Oxygen-pressure law for GeO2 growth by neutral vacancies

A flat GeO2 film of thickness x lies between germanium and oxygen gas. The task is to find how x depends on time t and on the oxygen pressure p_O2 when oxygen crosses the film by way of neutral oxygen vacancies. At each "Predict" line, cover the text below it and commit to an answer before reading on.

The model and its conventions

The depth z runs from the Ge/GeO2 interface at z = 0 to the gas surface at z = x. A flux is positive when it points toward the gas.

C is the number of vacancies per volume of oxide. It equals C_i at the Ge interface and C_s at the gas surface. D_V is the vacancy diffusivity, taken as constant. Ω is the oxide volume per GeO2 formula unit, so the oxide has 2/Ω oxygen sites per volume.

p_eq is the oxygen pressure at which Ge, GeO2 and O2 coexist in equilibrium at the growth temperature.

The premises are these:
- The vacancies are neutral and dilute, and the gas is ideal.
- Both boundaries are in local equilibrium.
- The vacancy flux is the same at every depth (quasi-steady diffusion).
- No GeO leaves the film, and each new formula unit takes up two oxygen atoms.
- Temperature and p_O2 are constant, p_O2 > p_eq, and x = 0 at t = 0.

WRONG ATTEMPT: the following four lines lead to a false result

W1. Oxygen gas drives the oxidation, so the gas surface is where the vacancies are plentiful. Their concentration there rises with pressure:
C_s = C_i (p_O2/p_eq)^(1/2).

W2. The vacancies diffuse from the rich side to the poor side. The magnitude of their flux is
|J_V| = D_V (C_s − C_i)/x.

W3. Each vacancy that crosses the film corresponds to one oxygen atom that crosses it, and a formula unit needs two. The film is taken to grow, so
dx/dt = Ω |J_V|/2.

W4. Integration from x = 0 gives the wrong answer:
x² = Ω D_V C_i [(p_O2/p_eq)^(1/2) − 1] t. (WRONG)

Predict: which of these checks does W4 fail: its dimensions, its parabolic growth in time, or its value at p_O2 = p_eq?

It passes all three. Ω C_i is a pure number, so the right side has the dimension of D_V t, which is a length squared. The thickness grows as the square root of time. At p_O2 = p_eq the bracket vanishes, and so does the growth. The error has to be found another way.

The symptom

Ask which way the oxygen moves. A vacancy moves when a neighbouring oxygen atom jumps into it, so the atom travels in the opposite direction. The oxygen flux is therefore J_O = −J_V.

Predict: with the concentrations of W1, do oxygen atoms travel toward the germanium or toward the gas?

W1 makes C_s larger than C_i, so the vacancies flow toward the germanium. The oxygen atoms then flow toward the gas. The film of the wrong attempt loses oxygen while W3 declares that it grows. With the sign kept, the same concentrations would give

dx/dt = −Ω D_V C_i [(p_O2/p_eq)^(1/2) − 1]/(2x),

which is negative for p_O2 > p_eq. At such pressures, however, the reaction Ge + O2 → GeO2 lowers the Gibbs energy by k_B T ln(p_O2/p_eq) per formula unit, where k_B is the Boltzmann constant and T the absolute temperature. Oxide should form, and W1 has it decompose.

The faulty line

The fault is W1. It treats a vacancy as something that the gas supplies, whereas a vacancy is a missing oxygen atom, which the gas fills. The magnitude bars in W2 and W3 hid the consequence, because they removed the sign that would have exposed it.

THE MENDED DERIVATION

Step 1: the gas surface

Write the formation of a neutral vacancy V_O from an occupied oxygen site O_O:

O_O ⇌ V_O + ½ O2(gas).

Predict: does a higher oxygen pressure raise or lower the vacancy concentration, and with what exponent?

The vacancy is neutral, so no electron or hole concentration enters the mass-action law. The vacancies are dilute, so the activity of the occupied sites is constant. With a constant K that depends on temperature,

C_s p_O2^(1/2) = K, or C_s = K p_O2^(−1/2).

More oxygen means fewer vacancies. The exponent is −1/2 because one vacancy releases half an O2 molecule.

Step 2: the germanium interface

Here a germanium atom joins the oxide and brings two empty oxygen sites with it:

Ge → Ge_Ge + 2 V_O,

where Ge_Ge is a germanium atom on its site in the oxide. Pure germanium has a fixed activity, so local equilibrium fixes C_i² = K_1 at a given temperature. The gas pressure does not enter.

Now fill the two vacancies by the reverse of the surface reaction, taken twice. The sum is Ge + O2 → GeO2, whose equilibrium pressure is p_eq. At that pressure both reactions are in equilibrium with one and the same vacancy concentration, so

C_i = K p_eq^(−1/2).

Step 3: compare the two sides

Predict: divide C_s by C_i. Which boundary is rich in vacancies?

K cancels, and

C_s = C_i (p_eq/p_O2)^(1/2).

For p_O2 > p_eq this is smaller than C_i. The high vacancy concentration belongs at the germanium interface. Compared with W1, the pressure ratio is turned upside down.

Step 4: the flux, with its sign

A uniform flux with constant D_V requires a linear profile,

C(z) = C_i + (C_s − C_i) z/x.

Fick's first law, J_V = −D_V dC/dz, then gives

J_V = D_V (C_i − C_s)/x.

This is positive: vacancies travel toward the gas, and oxygen atoms travel toward the germanium. The direction now agrees with growth.

Step 5: from flux to growth rate

Predict: what factor stands between the vacancy flux and dx/dt?

Oxygen reaches the germanium interface at the rate J_V per area. Two atoms make one formula unit of volume Ω, so

dx/dt = Ω J_V/2 = Ω D_V (C_i − C_s)/(2x).

Step 6: integrate

Multiply by 2x. The left side becomes 2x dx/dt = d(x²)/dt, and the right side is constant. The factor 2 from the stoichiometry has cancelled against the 2 from the derivative. With x = 0 at t = 0 and C_s from Step 3,

x² = Ω D_V C_i [1 − (p_eq/p_O2)^(1/2)] t.

This is the pressure law under the stated premises.

Step 7: read the pressure dependence

Predict: what happens to x² when p_O2 is raised without limit at fixed temperature and time?

The bracket tends to 1, and x² tends to the plateau Ω D_V C_i t. The gas can lower C_s toward zero, but C_i is held by the germanium, so the concentration difference cannot exceed C_i. The relative shortfall from the plateau is (p_eq/p_O2)^(1/2). At p_O2 = 4 p_eq it is 1/2.

The local pressure exponent says the same thing:

d ln(x²)/d ln(p_O2) = 1/{2[(p_O2/p_eq)^(1/2) − 1]}.

It tends to zero for p_O2 much greater than p_eq. The corresponding exponent of the wrong formula W4 tends to 1/2.

p_O2/p_eq is varied here at fixed temperature and time, and x² is plotted in units of the plateau value Ω D_V C_i t, for the mended law and for W4. Close to p_eq the two curves nearly coincide. At high pressure the mended law levels off at the plateau, while W4 keeps rising and approaches a slope of 1/2 on the logarithmic axes.

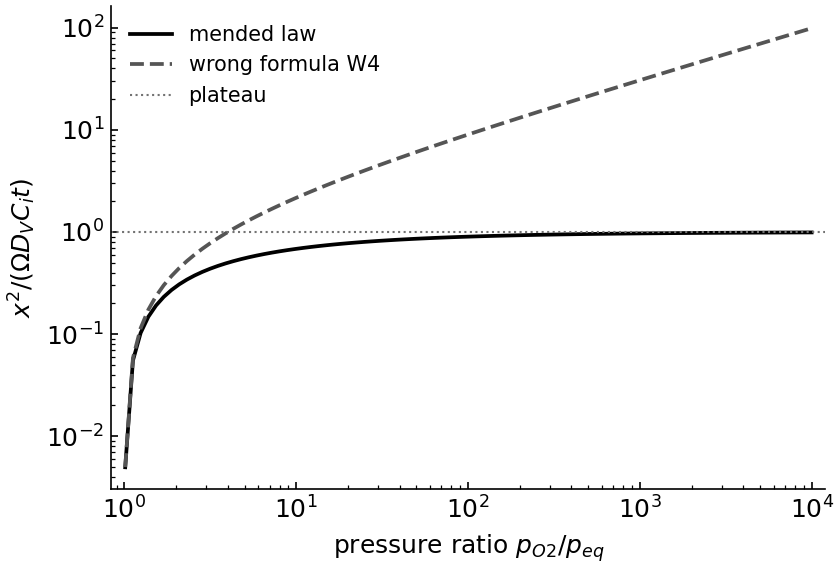

THE SIZE OF THE ERROR AT 550 °C AND 0.01 bar O2

Write r = (p_O2/p_eq)^(1/2).

Predict: divide the wrong x² by the right one. Which material parameters survive?

The factor Ω D_V C_i t cancels, and

x²(wrong)/x²(right) = (r − 1)/(1 − 1/r) = r.

The thickness itself is wrong by the factor r^(1/2) = (p_O2/p_eq)^(1/4). The error therefore depends on the pressure ratio alone.

To obtain p_eq, let ΔG be the standard Gibbs energy of GeO2 → Ge + O2 per formula unit, and let p° = 1 bar be the standard pressure. Then

p_eq = p° exp[−ΔG/(k_B T)].

The model film has an assumed ΔG of 4.4 eV at the growth temperature T = (550 + 273.15) K = 823.15 K. This gives p_eq = 1.15 × 10⁻²⁷ bar and r = 2.95 × 10¹². The numbers below belong to this model and are not measured properties of GeO2.

For the thicknesses, assume also Ω = 0.05 nm³, D_V = 10⁻¹¹ cm²/s, C_i = 10¹⁹ cm⁻³ and an oxidation time of 3600 s. The results are:

Right thickness: 42.4 nm
Wrong thickness: 7.29 cm
Wrong x² divided by right x²: 2.95 × 10¹²
Wrong thickness divided by right thickness: 1.72 × 10⁶

The surface concentrations show the slip just as plainly. The mended formula gives C_s = 3.39 × 10⁶ cm⁻³. Line W1 gives 2.95 × 10³¹ cm⁻³, although the oxide has 4.00 × 10²² oxygen sites per cm³. The wrong attempt asks for more vacancies than there are sites to be vacant. At the germanium interface, by contrast, the model has a vacant fraction Ω C_i/2 of 2.50 × 10⁻⁴.

Last prediction: the pressure is raised to four times its value, with temperature and time unchanged. By what factor does x² change in each formula?

Four times the pressure doubles r. The wrong formula multiplies x² by

(2r − 1)/(r − 1) = 2 + 1/(r − 1),

which exceeds 2 by 3.39 × 10⁻¹³.

The mended formula multiplies it by

[1 − 1/(2r)]/(1 − 1/r) = 1 + 1/[2(r − 1)],

which is a relative increase of 1.70 × 10⁻¹³. The model film at 550 °C and 0.01 bar is on the pressure-independent plateau to within a relative shortfall in x² of 3.39 × 10⁻¹³.